# Harmonic oscillator: classical limit and probability beyond the turning points

**Premises and conventions.** A particle of mass $m$ obeys the non-relativistic Schrödinger equation on the whole line in the potential $V=\tfrac12Kx^2$, and $\omega=\sqrt{K/m}$. The stationary states $\psi_n$ are real and normalised, with energies $E_n=N\hbar\omega$, where $n=0,1,2,\dots$ and $N=n+\tfrac12$. The turning points $x=\pm A$ satisfy $\tfrac12KA^2=E_n$. The forbidden region is $|x|>A$, and $P_n$ is the probability of finding the particle in it, both sides counted together.

## 1. Dimensional analysis

*Find the length scale and the variables on which $P_n$ can depend.*

The dimensions of $m$, $K$ and $\hbar$ are $\mathsf M$, $\mathsf{MT^{-2}}$ and $\mathsf{ML^2T^{-1}}$. They are independent, so no dimensionless group can be formed from them. The product $m^\alpha K^\beta\hbar^\gamma$ is a length if $\alpha+\beta+\gamma=0$, $2\gamma=1$ and $2\beta+\gamma=0$, which gives

$$l=\left(\frac{\hbar^2}{mK}\right)^{1/4}=\sqrt{\frac{\hbar}{m\omega}}.$$

With $\xi=x/l$ and $\psi_n=l^{-1/2}\varphi_n(\xi)$, the Schrödinger equation becomes

$$\varphi_n''+(a^2-\xi^2)\varphi_n=0,\qquad a=\frac Al=\sqrt{2n+1}=\sqrt{2N}.\tag{1}$$

Its normalised solutions are $\varphi_n=(\sqrt\pi\,2^nn!)^{-1/2}H_n(\xi)\,e^{-\xi^2/2}$, with Hermite polynomials in the convention $H_0=1$, $H_1=2\xi$. The probability that $|x|$ exceeds a distance $X=yl$ is

$$Q_n(y)=2\int_y^\infty\varphi_n^2\,d\xi,\qquad P_n=Q_n(a).\tag{2}$$

Hence **$P_n$ is a function of $n$ alone**: changing $m$, $K$ or $\hbar$ at fixed $n$ stretches the wave function and the amplitude $A$ by the same factor. An observation distance adds the dimensionless parameter $y=X/l$, and a temperature $T$ adds $\theta=\hbar\omega/k_BT$. The limits to be studied are those of $N$, $y$ and $\theta$.

## 2. Small quantum numbers

*Obtain $P_n$ in closed form and evaluate it for the two lowest states.*

The ladder relations are $\varphi_n'=\sqrt{2n}\,\varphi_{n-1}-\xi\varphi_n$ and $\varphi_{n-1}'=\xi\varphi_{n-1}-\sqrt{2n}\,\varphi_n$. In the derivative of the product the terms in $\xi$ cancel:

$$(\varphi_n\varphi_{n-1})'=\sqrt{2n}\,(\varphi_{n-1}^2-\varphi_n^2).$$

Integration from $y$ to infinity gives $Q_n=Q_{n-1}+\sqrt{2/n}\,\varphi_n(y)\varphi_{n-1}(y)$. The recursion starts from $Q_0=(2/\sqrt\pi)\int_y^\infty e^{-\xi^2}d\xi=\operatorname{erfc}y$, so

$$Q_n(y)=\operatorname{erfc}y+\frac{2e^{-y^2}}{\sqrt\pi}\sum_{j=1}^n\frac{H_j(y)H_{j-1}(y)}{2^j\,j!}.\tag{3}$$

Setting $y=\sqrt{2n+1}$ gives the results:

- $P_0=\operatorname{erfc}1=$ 0.1573;
- $P_1=\operatorname{erfc}\sqrt3+2\sqrt{3/\pi}\,e^{-3}=$ 0.1116.

## 3. Large quantum numbers: the interior

*Show that the classical density emerges, and find its leading correction.*

A classical particle of amplitude $A$ has speed $\omega\sqrt{A^2-x^2}$ and crosses each element $dx$ twice in a period $2\pi/\omega$. The fraction of time spent per unit length is

$$\rho_{\rm cl}(x)=\frac1{\pi\sqrt{A^2-x^2}},\qquad |x|<A.\tag{4}$$

**Convergence.** Put $u=x/A$ and write $\xi=(\hat b+\hat b^\dagger)/\sqrt2$ with lowering and raising operators. In $\langle\xi^{2j}\rangle$ the non-zero terms are the $\binom{2j}{j}$ orderings with $j$ operators of each kind, and each equals $n^j[1+O(1/n)]$. Therefore $\langle u^{2j}\rangle\to4^{-j}\binom{2j}{j}$, which is the time average of $\cos^{2j}\omega t$. The odd moments vanish in both descriptions. A distribution on a bounded interval is determined by its moments, so by the moment convergence theorem the probability of any fixed interval of $u$ tends to its classical value. In particular $P_n\to0$.

**Amplitude and phase.** For $|\xi|<a$ let $k=\sqrt{a^2-\xi^2}$ and write

$$\varphi_n=\frac B{\sqrt q}\cos\left(\int_0^\xi q\,d\xi'-\frac{n\pi}2\right),$$

where $q(\xi)$ is even and the phase constant gives the parity $(-1)^n$. This form solves (1) if $q^2=k^2+q^{1/2}(q^{-1/2})''$. For large $N$ at fixed $|u|<1$ the last term is small compared with $k^2$, and we evaluate it with $q=k$. Since $k^{1/2}(k^{-1/2})''=(2a^2+3\xi^2)/4k^4$,

$$q=k\left[1+\frac{2a^2+3\xi^2}{8k^6}+\dots\right].\tag{5}$$

The constant $B$ follows from the centre of the well. For even $n$, the value of $H_n(0)$ and Stirling's series give

$$\varphi_n(0)^2=\frac{\Gamma(\frac{n+1}2)}{\pi\,\Gamma(\frac n2+1)}=\frac2{\pi a}\left[1-\frac1{16N^2}+\dots\right].$$

This must equal $B^2/q(0)$, where $q(0)=a[1+1/(16N^2)+\dots]$ by (5). Thus $B^2=2/\pi$ through relative order $N^{-2}$. For odd $n$, the slope $\varphi_n'(0)^2=2n\,\varphi_{n-1}(0)^2=B^2q(0)$ gives the same value.

The local average is defined by replacing $\cos^2$ by its mean $\tfrac12$ over one oscillation. The averaged density is then $1/(\pi lq)$, or

$$\bar\rho(x)=\frac1{\pi\sqrt{A^2-x^2}}\left[1-\frac{2+3u^2}{32N^2(1-u^2)^3}+\dots\right].\tag{6}$$

**The locally averaged density tends to (4), with a relative correction of order $N^{-2}$ at fixed $|u|<1$.** The unaveraged density keeps its $n$ zeros and oscillates between zero and $2\bar\rho$.

## 4. Large quantum numbers: the turning points

*Find the width of the region in which (6) must be replaced, and derive two terms of $P_n$.*

**The edge layer.** Put $\xi=a+(2a)^{-1/3}s$. Then $\xi^2-a^2=(2a)^{2/3}s+(2a)^{-2/3}s^2$, and (1) becomes

$$\frac{d^2\varphi_n}{ds^2}=(s+\varepsilon s^2)\varphi_n,\qquad\varepsilon=(2a)^{-4/3}=\frac1{4N^{2/3}}.\tag{7}$$

One unit of $s$ corresponds to the length

$$w=\frac l{(2a)^{1/3}}=\left(\frac{\hbar^2}{2mKA}\right)^{1/3},\qquad\frac wA=\frac1{2N^{2/3}}.\tag{8}$$

Just inside the turning point $1-u^2\simeq|s|N^{-2/3}$, so the correction in (6) has magnitude $5/(32|s|^3)$. This is independent of $N$ and reaches unity at $|s|=$ 0.54. The crossover from the interior to the edge layer therefore lies at a distance of order $w$ from the turning point.

**Solution in the layer.** Define an increasing function $\zeta(s)$ by $\zeta\zeta_s^2=s+\varepsilon s^2$ and $\zeta(0)=0$, where the subscript denotes a derivative. Matching powers of $s$ gives

$$\zeta=s+\tfrac15\varepsilon s^2+O(\varepsilon^2),\qquad\zeta_s^{-2}=1-\tfrac45\varepsilon\zeta+O(\varepsilon^2).$$

Let $\operatorname{Ai}$ be the Airy function, the standard solution of $\operatorname{Ai}''(\zeta)=\zeta\operatorname{Ai}(\zeta)$ that decays for $\zeta\to+\infty$. The function

$$\varphi=c\,\zeta_s^{-1/2}\operatorname{Ai}(\zeta)$$

satisfies (7) with the extra term $\zeta_s^{1/2}(\zeta_s^{-1/2})_{ss}$ added to $s+\varepsilon s^2$. Because $\zeta_s$ is a function of the product $\varepsilon s$, this term is of order $\varepsilon^2$, and $\varphi$ represents $\varphi_n$ through first order in $\varepsilon$.

**Matching.** For large negative $\zeta$ the local average of $\operatorname{Ai}^2$ is $1/(2\pi|\zeta|^{1/2})$. The definition of $\zeta$ gives $\zeta_s|\zeta|^{1/2}=(2a)^{-1/3}k$, so the average of $\varphi^2$ is $c^2(2a)^{1/3}/(2\pi k)$. Section 3 requires $1/(\pi k)$ in the interior, up to relative order $N^{-2}$. Hence $c^2=2(2a)^{-1/3}$.

**The probability.** Insert this in (2), with $d\xi=(2a)^{-1/3}d\zeta/\zeta_s$ and $(2a)^{2/3}=2N^{1/3}$:

$$P_n=2N^{-1/3}\left[\int_0^\infty\operatorname{Ai}^2(\zeta)\left(1-\tfrac45\varepsilon\zeta\right)d\zeta+O(\varepsilon^2)\right].$$

The Airy equation supplies both antiderivatives:

$$(\zeta\operatorname{Ai}^2-\operatorname{Ai}'^2)'=\operatorname{Ai}^2,\qquad(\zeta^2\operatorname{Ai}^2-\zeta\operatorname{Ai}'^2+\operatorname{Ai}\operatorname{Ai}')'=3\zeta\operatorname{Ai}^2.$$

With $\operatorname{Ai}(0)=3^{-2/3}/\Gamma(\tfrac23)$, $\operatorname{Ai}'(0)=-3^{-1/3}/\Gamma(\tfrac13)$ and $\Gamma(\tfrac13)\Gamma(\tfrac23)=2\pi/\sqrt3$, they give

$$\int_0^\infty\operatorname{Ai}^2d\zeta=\operatorname{Ai}'(0)^2,\qquad\int_0^\infty\zeta\operatorname{Ai}^2d\zeta=-\tfrac13\operatorname{Ai}(0)\operatorname{Ai}'(0)=\frac1{6\sqrt3\,\pi}.$$

The result for large $N$ is

$$\boxed{P_n=CN^{-1/3}-DN^{-1}+O(N^{-5/3})}\tag{9}$$

with $C=2\operatorname{Ai}'(0)^2=$ 0.1340 and $D=1/(15\sqrt3\,\pi)=$ 0.01225. Since $N^{-1/3}=n^{-1/3}[1-1/(6n)+\dots]$, the leading behaviour can also be written $P_n\simeq Cn^{-1/3}$.

| $n$ | $P_n$ from (3) | $CN^{-1/3}$ | $CN^{-1/3}-D/N$ | $w/A$ |
|---|---|---|---|---|
| 0 | 0.1573 | 0.1688 | 0.1443 | 0.794 |
| 1 | 0.1116 | 0.1170 | 0.1089 | 0.382 |
| 2 | 0.0951 | 0.0987 | 0.0938 | 0.271 |
| 12 | 0.0568 | 0.0577 | 0.0567 | 0.0928 |
| 40 | 0.0387 | 0.0390 | 0.0387 | 0.0424 |

The two-term formula lies below the closed form by 2.5 % at $n=1$ and by 0.17 % at $n=12$.

The quantum number $N=n+\tfrac12$, the only variable on which $P_n$ depends, runs along the logarithmic horizontal axis of the figure, which compares the five tabulated values of the closed form (3) with the one-term and two-term forms of (9). The exact values lie between the two curves, which bracket even the ground state. As $N$ grows, both the points and the two-term curve approach the straight line of slope $-\tfrac13$ given by the leading term.

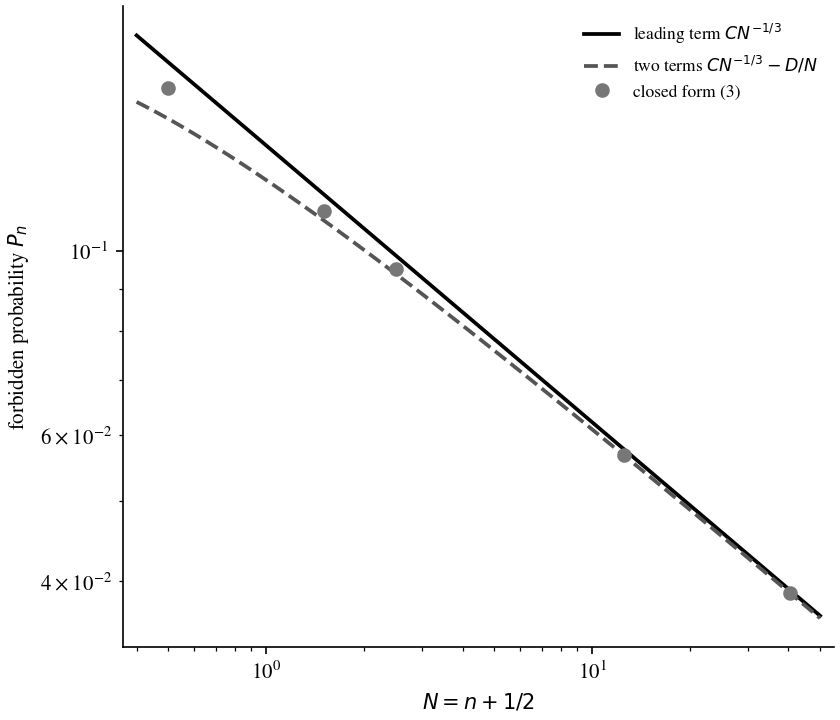

## 5. Mass, stiffness and energy

*Give the scaling at fixed $n$ and at fixed energy, and locate the crossovers in $N$.*

At fixed energy $E$ the quantum number is $N=(E/\hbar)\sqrt{m/K}$, and the parameters are varied through values for which $N$ is half an odd integer. Large mass, weak spring, high energy and small $\hbar$ are thus the same limit. Equations (1), (8) and (9) give these proportionalities:

| Quantity | Fixed $n$ | Fixed $E$, large $N$ |
|---|---|---|
| $A$ | $\hbar^{1/2}(mK)^{-1/4}$ | $E^{1/2}K^{-1/2}$ |
| $w$ | $\hbar^{1/2}(mK)^{-1/4}$ | $\hbar^{2/3}m^{-1/3}(KE)^{-1/6}$ |
| $P_n$ | constant | $\hbar^{1/3}(K/m)^{1/6}E^{-1/3}$ |

The exponent $-\tfrac13$ combines two powers. The layer takes a fraction of order $N^{-2/3}$ of the amplitude, and the density in it exceeds the central value by a factor of order $N^{1/3}$. Correspondingly, (4) assigns to the two strips of width $w$ inside the turning points the probability $(2/\pi)\arccos(1-w/A)\simeq(2/\pi)N^{-1/3}$.

The opposite limit ends at $N=\tfrac12$, where $m=\hbar^2K/4E^2$ and the probability is $P_0$. The condition $w=A$ gives $N=2^{-3/2}$, which lies just below this end. The separation into an interior and two edge layers therefore begins with the lowest levels: the correction in (6) at $u=0$ has magnitude $\tfrac14$ for $n=0$ and $\tfrac1{36}$ for $n=1$.

The forbidden probability falls more slowly than this correction, since halving the leading term of (9) takes eight times the energy. It first drops below $\tfrac1{10}$ at $n=2$. For a small target value $p$, the leading term gives $N=(C/p)^3$, and one iteration with the second term gives

$$N_p\simeq\left(\frac Cp\right)^3-\frac{3D}p.\tag{10}$$

For $p=$ 0.01 this is $N_p\approx$ 2401.

## 6. A fixed observation distance

*Find the limits of $Q_n(y)$ and the form of the decay beyond the turning point.*

Here $y=X(mK)^{1/4}/\hbar^{1/2}$, so a short distance, a light particle and a weak spring all mean small $y$. Expanding the Gaussian in $1-Q_n=2\int_0^y\varphi_n^2\,d\xi$ gives

$$Q_0=1-\frac{2y}{\sqrt\pi}\left(1-\frac{y^2}3+\dots\right),\qquad Q_1=1-\frac{4y^3}{3\sqrt\pi}\left(1-\frac{3y^2}5+\dots\right).$$

The cubic law for $n=1$ comes from the node at the origin.

For $y\to\infty$ at fixed $n$, use $H_n^2=(2\xi)^{2n}[1-n(n-1)/(2\xi^2)+\dots]$. Integration by parts gives

$$\int_y^\infty\xi^{2n}e^{-\xi^2}d\xi=\tfrac12y^{2n-1}e^{-y^2}\left[1+\frac{2n-1}{2y^2}+\dots\right],$$

and the two corrections combine to

$$Q_n(y)=\frac{2^ny^{2n-1}e^{-y^2}}{\sqrt\pi\,n!}\left[1-\frac{n^2-3n+1}{2y^2}+\dots\right].\tag{11}$$

Thus $\ln Q_n\simeq-X^2\sqrt{mK}/\hbar$: the probability beyond a fixed distance falls exponentially with $\sqrt m$, although $P_n$ is independent of $m$. The crossover between the two regimes is the passage of $X$ through the turning point, $y=a$, at the mass $m_\times=(2n+1)^2\hbar^2/KX^4$.

For large $n$, let $d=\xi-a$ be the depth in the forbidden region. For $s\gg1$ the WKB form of the decaying solution gives the density the exponential factor $e^{-W}$, with

$$W=2\int_0^d\sqrt{2at+t^2}\,dt.$$

Expanding the root for small and for large $t/2a$ yields

$$W\simeq\tfrac43\sqrt{2a}\,d^{3/2}\left(1+\frac{3d}{20a}\right)\quad(d\ll2a),\qquad W\simeq d^2+2ad\quad(d\gg2a).$$

The first form begins with the Airy exponent $\tfrac43s^{3/2}$, and the second describes a Gaussian decay. The two terms under the root are equal at $d=2a$, so this crossover lies where $x$ is three times the amplitude $A$.

## 7. Temperature

*Average $P_n$ over a canonical ensemble, measuring each level against its own turning points.*

The normalised Boltzmann weights give

$$\bar P=(1-e^{-\theta})\sum_{n=0}^\infty e^{-n\theta}P_n=2\sinh\frac\theta2\,\sum_{n=0}^\infty e^{-N\theta}P_n.$$

At low temperature, $\theta\gg1$, collecting powers of $e^{-\theta}$ gives

$$\bar P=P_0-(P_0-P_1)e^{-\theta}+O(e^{-2\theta}).\tag{12}$$

At high temperature, $\theta\ll1$, the prefactor is $\theta+O(\theta^3)$, and we insert (9). The terms $e^{-N\theta}N^{-1/3}$ decrease monotonically, so their sum differs by a bounded amount from the integral over positive $N$, which is $\Gamma(\tfrac23)\theta^{-2/3}$. The second sum is $\sum e^{-N\theta}/N=\ln\coth(\theta/4)=\ln(1/\theta)+O(1)$. The remainder of order $N^{-5/3}$ has a bounded sum. Hence

$$\bar P=C\,\Gamma(\tfrac23)\,\theta^{1/3}-D\,\theta\ln\frac1\theta+O(\theta).\tag{13}$$

The mean probability thus falls as $T^{-1/3}$. We define the crossover as the point where the leading terms of (12) and (13) are equal: $\theta_\times=[P_0/(C\,\Gamma(\tfrac23))]^3=$ 0.652.

## 8. A model of H₂ in $v=0$ and $v=1$

*Evaluate the scales and probabilities for a harmonic model of the process gas H₂, and find the effect of replacing H by D.*

The model consists of two point masses of 1.008 amu each, without rotation, joined by a spring of assumed force constant $K=$ 600 N/m and assumed equilibrium length $r_e=$ 0.75 Å. All energies, lengths and temperatures derived below belong to this model. The coordinate $x=r-r_e$ is taken over the whole line, $m$ is the reduced mass of 0.504 amu, and the vibrational quantum number is $v=n$.

The scales are $\hbar\omega=$ 0.557 eV and $l=$ 0.122 Å. The observation distance is chosen as $X=$ 0.25 Å, so $y=$ 2.05.

| Quantity | $v=0$ | $v=1$ |
|---|---|---|
| $E_v$ (eV) | 0.279 | 0.836 |
| $A$ (Å) | 0.122 | 0.211 |
| Inner turning point $r_e-A$ (Å) | 0.628 | 0.539 |
| Outer turning point $r_e+A$ (Å) | 0.872 | 0.961 |
| $P_v$ | 0.157 | 0.112 |
| Probability on each side, $P_v/2$ | 0.0786 | 0.0558 |
| $Q_v(y)$ from (3) | 0.00375 | 0.0384 |
| $Q_v(y)$ from (11) | 0.00364 | 0.0388 |
| $m_\times$ (amu) | 0.0286 | 0.257 |

The reduced mass exceeds $m_\times$ for both states, so $X$ lies in the forbidden region of both. The state $v=1$ has the larger probability beyond this fixed distance but the smaller probability beyond its own turning points, which lie farther out by a factor $\sqrt3$.

**Distance from the classical limit.** For $v=0$ the density has its maximum at $x=0$, where (4) has its minimum, and their ratio there is $\sqrt\pi$. For $v=1$ the density vanishes at that point. The inner turning point stays at positive $r$ as long as $A<r_e$, that is, for $N<r_e^2/2l^2=$ 18.9. At this bound the two terms of (9) still give 0.050. The value $p=$ 0.01 of Section 5 requires an amplitude of 8.5 Å, more than ten times $r_e$, and so lies outside this range.

**Isotope effect.** For D₂ we take atomic masses of 2.014 amu and the same assumed $K$. All oscillator lengths at fixed $v$ shrink by the factor $(m_{\rm H}/m_{\rm D})^{1/4}=$ 0.841, giving $l=$ 0.103 Å, while $P_0$ and $P_1$ are unchanged. The ground-state probability beyond the fixed distance $X$ falls to 5.70 × 10⁻⁴, smaller than for H₂ by a factor of 6.6.

**Temperature.** For the H₂ model the crossover temperature is $\hbar\omega/(k_B\theta_\times)=$ 9900 K. At $T=$ 700 K we have $\theta=$ 9.24, which is in the low-temperature regime. The population ratio of $v=1$ to $v=0$ is $e^{-\theta}=$ 9.7 × 10⁻⁵, and by (12) the mean forbidden probability lies below $\operatorname{erfc}1$ by 4.4 × 10⁻⁶.